# Fluoride deposition against oxide etching: response of the crossover temperature

## Question

A Ga₂O₃ surface is exposed in cycles to HF and then to trimethylaluminium. In the model of this question each cycle does two things. It leaves a mass $m_d$ of AlF₃ on the surface, and it carries off a mass $m_e$ of Ga₂O₃ by fluorination and ligand exchange. Both masses are counted per projected area and per cycle:

$$m_d(T)=A_d\,e^{-E_d/RT},\qquad m_e(T)=A_e\,e^{-E_e/RT}.$$

The net change is $\Delta m=m_d-m_e$, so a positive sign means growth and a negative sign means etching. Doses and purges are fixed, and prefactors and energies do not depend on temperature.

The assumed model parameters are:

- $A_d=$ 2000 ng/cm² and $A_e=$ 2.00 × 10⁷ ng/cm²
- $E_d=$ 20 kJ/mol and $E_e=$ 60 kJ/mol

Find the crossover temperature $T^{\ast}$ at which $\Delta m=0$. Then predict the sign and size of the response to each change below, first by reasoning and then by calculation. Each change starts again from the original parameters.

- **(a)** The temperature is moved from $T^{\ast}$ by 10 K, up or down.
- **(b)** One prefactor is doubled: first $A_e$, then $A_d$.
- **(c)** One activation energy is raised by 2 kJ/mol: first $E_e$, then $E_d$.
- **(d)** The surface is roughened, so that its true area per projected area grows by a factor of 1.5. Both masses are taken as proportional to the true area.
- **(e)** The surface is cooled from $T^{\ast}$ to 400 K.
- **(f)** The balance is judged by metal atoms instead of mass: Al atoms deposited against Ga atoms removed.

## Solution

### The crossover (4 marks)

Write $\Delta E=E_e-E_d$ and $\Lambda=\ln(A_e/A_d)$. The ratio of the two masses is

$$\frac{m_e}{m_d}=\exp\!\left(\Lambda-\frac{\Delta E}{RT}\right).$$

Since $\Delta E>0$, this ratio rises steadily with temperature. It equals 1 when the exponent vanishes, which gives

$$T^{\ast}=\frac{E_e-E_d}{R\,\ln(A_e/A_d)}=\frac{\Delta E}{R\Lambda}.$$

A positive solution requires $\Lambda>0$, that is $A_e>A_d$. If $A_e\le A_d$, the exponent is negative at every finite temperature and the surface gains mass throughout. With $\Lambda>0$, the ratio exceeds 1 above $T^{\ast}$ (etching) and is below 1 under it (growth).

Here $\Lambda=$ 9.21 and $T^{\ast}=$ 522.3 K. Each contribution then has the size

$$m^{\ast}=A_d\,e^{-E_d/RT^{\ast}},$$

which is 20 ng/cm² per cycle. The zero of $\Delta m$ is therefore a balance of two running processes: in every cycle this mass of fluoride arrives and the same mass of oxide leaves.

### (a) Temperature moved from the crossover (4 marks)

**Reasoning.** The etched mass has the larger activation energy, so heating multiplies it by more than it multiplies the deposited mass. Heating gives a net loss, cooling a net gain. For the size, differentiate $\Delta m$:

$$\frac{d\Delta m}{dT}=\frac{E_d m_d-E_e m_e}{RT^2}.$$

At the crossover $m_d=m_e=m^{\ast}$ and $\Delta E/RT^{\ast}=\Lambda$, so

$$\left.\frac{d\Delta m}{dT}\right|_{T^{\ast}}=-\frac{m^{\ast}\Lambda}{T^{\ast}}.$$

To first order, the net change as a fraction of $m^{\ast}$ is $-\Lambda$ times the fractional change of temperature. For the step upward this predicts −3.53 ng/cm² per cycle.

**Calculation.** The full expression can be written as

$$\Delta m=m_d(T)\left\{1-\exp\!\left[\frac{\Delta E}{R}\left(\frac1{T^{\ast}}-\frac1T\right)\right]\right\}.$$

It gives −4.12 ng/cm² per cycle after heating and 3.01 ng/cm² per cycle after cooling. The signs are as predicted. The loss is larger than the gain for equal steps, a difference that the first-order estimate does not contain.

### (b) One prefactor doubled (5 marks)

**Reasoning.** With $A_e$ doubled, the old crossover temperature becomes a temperature of net etching. The loss there is $2m^{\ast}-m^{\ast}=m^{\ast}$. Balance is restored by cooling, so $T^{\ast}$ falls. With $A_d$ doubled, there is a gain of $m^{\ast}$ at the old crossover, and $T^{\ast}$ rises.

The prefactors enter through a logarithm. Doubling $A_e$ replaces $\Lambda$ by $\Lambda+\ln2$, and doubling $A_d$ replaces it by $\Lambda-\ln2$. The fractional shifts are

$$-\frac{\ln2}{\Lambda+\ln2}\quad\text{and}\quad+\frac{\ln2}{\Lambda-\ln2}.$$

The second has the smaller denominator, so the upward shift must be the larger one.

**Calculation.**

- $A_e$ doubled: the crossover lies at 485.8 K, lower by 36.6 K.
- $A_d$ doubled: the crossover lies at 564.8 K, higher by 42.5 K.

### (c) One activation energy raised (5 marks)

**Reasoning.** A higher $E_e$ weakens etching. The old crossover becomes a point of net growth, and more heat is needed for balance: $T^{\ast}$ rises. A higher $E_d$ weakens deposition, and $T^{\ast}$ falls.

The crossover temperature is linear in $\Delta E$ at fixed prefactors. Raising one energy by $\delta$ therefore shifts it by

$$\pm\frac{\delta}{R\Lambda}=\pm T^{\ast}\,\frac{\delta}{\Delta E},$$

with the upper sign for $E_e$ and the lower for $E_d$. The two shifts are equal in size, unlike those in (b).

**Calculation.** The shift is 26.1 K in either direction. The crossover moves to 548.5 K when $E_e$ is raised and to 496.2 K when $E_d$ is raised.

At the old crossover temperature, the weakened process is reduced by the factor $e^{-\delta/RT^{\ast}}$ while the other keeps the value $m^{\ast}$. The net change there is

$$\Delta m=\pm m^{\ast}\left(1-e^{-\delta/RT^{\ast}}\right),$$

or 7.38 ng/cm² per cycle in size: a gain for the higher $E_e$, a loss for the higher $E_d$.

### (d) Roughened surface (3 marks)

**Reasoning.** Both prefactors are multiplied by the same factor $s$. Their ratio, and with it $T^{\ast}$, stays as it was. The net change at any fixed temperature is multiplied by $s$: gains below the crossover grow and losses above it deepen.

**Calculation.** The crossover remains at 522.3 K. At 10 K above it, the net change goes from −4.12 to −6.18 ng/cm² per cycle. A larger mass signal is thus no evidence of a shifted crossover.

### (e) Cooling to a much lower temperature (6 marks)

**Reasoning.** The surface is below $T^{\ast}$, so the sign is growth. It is wrong to conclude that the gain rises all the way down. Because $E_d>0$, cooling also reduces the deposited mass, and the gain cannot exceed $m_d$. Starting from zero at $T^{\ast}$, the gain must pass through a maximum.

From the derivative in (a), the maximum lies where $E_d m_d=E_e m_e$, that is where $m_e/m_d=E_d/E_e$. Inserting the mass ratio gives

$$T_m=\frac{\Delta E}{R\left[\Lambda+\ln(E_e/E_d)\right]}.$$

Since $E_e>E_d$, the denominator is larger than $R\Lambda$, so $T_m<T^{\ast}$. The mass ratio rises with temperature, so the derivative is positive below $T_m$ and negative above it. This confirms a maximum, with the value

$$\Delta m_{\max}=m_d(T_m)\left(1-\frac{E_d}{E_e}\right).$$

**Calculation.** The maximum lies at 466.7 K and amounts to 7.70 ng/cm² per cycle. At 400 K the gain is 4.60 ng/cm² per cycle. The final temperature lies below $T_m$, so cooling first raises the gain from zero to its maximum and then lowers it.

The plot below shows $m_d$, $m_e$ and their difference $\Delta m$ against temperature for the original parameters, $A_d=$ 2000 ng/cm², $A_e=$ 2.00 × 10⁷ ng/cm², $E_d=$ 20 kJ/mol and $E_e=$ 60 kJ/mol. The deposited and etched masses cross at $T^{\ast}$, where the net change passes through zero. Below $T^{\ast}$ the gain peaks at $T_m$ and then shrinks on further cooling, as the deposited mass itself declines.

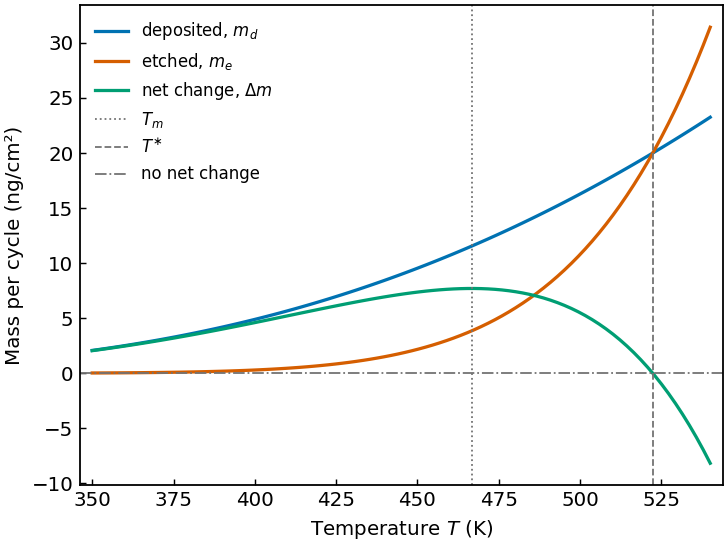

### (f) Balance of metal atoms (5 marks)

**Reasoning.** The atomic masses used are 69.723 amu for Ga, 15.999 amu for O, 26.982 amu for Al and 18.998 amu for F. The mass of oxide removed per Ga atom is half the mass of a Ga₂O₃ formula unit, $\mu_e=$ 93.7 amu. The mass of fluoride deposited per Al atom is $\mu_d=$ 84.0 amu.

At $T^{\ast}$ the masses are equal, and $\mu_e>\mu_d$. Fewer Ga atoms leave than Al atoms arrive. Equal numbers need more etching, hence a higher temperature.

**Calculation.** The condition $m_e/\mu_e=m_d/\mu_d$ means $m_e/m_d=\mu_e/\mu_d$, so

$$T_n=\frac{\Delta E}{R\left[\Lambda-\ln(\mu_e/\mu_d)\right]}.$$

This gives 528.6 K, which is 6.3 K above the mass crossover. At $T^{\ast}$ itself, 1.43 × 10¹⁴ Al atoms per cm² arrive in each cycle and 1.29 × 10¹⁴ Ga atoms per cm² leave. Between $T^{\ast}$ and $T_n$ the surface loses mass while it gains metal atoms.

## Summary of the answers

| Change | Balance temperature (K) | Shift (K) |
|---|---:|---:|
| None | 522.3 | 0 |
| $A_e$ doubled | 485.8 | -36.6 |
| $A_d$ doubled | 564.8 | 42.5 |
| $E_e$ raised | 548.5 | 26.1 |
| $E_d$ raised | 496.2 | -26.1 |
| Surface roughened | 522.3 | 0 |
| Metal atoms counted | 528.6 | 6.3 |

Changes (a) and (e) move the operating temperature and leave $T^{\ast}$ in place. All numerical answers follow from the assumed prefactors and energies and belong to the model.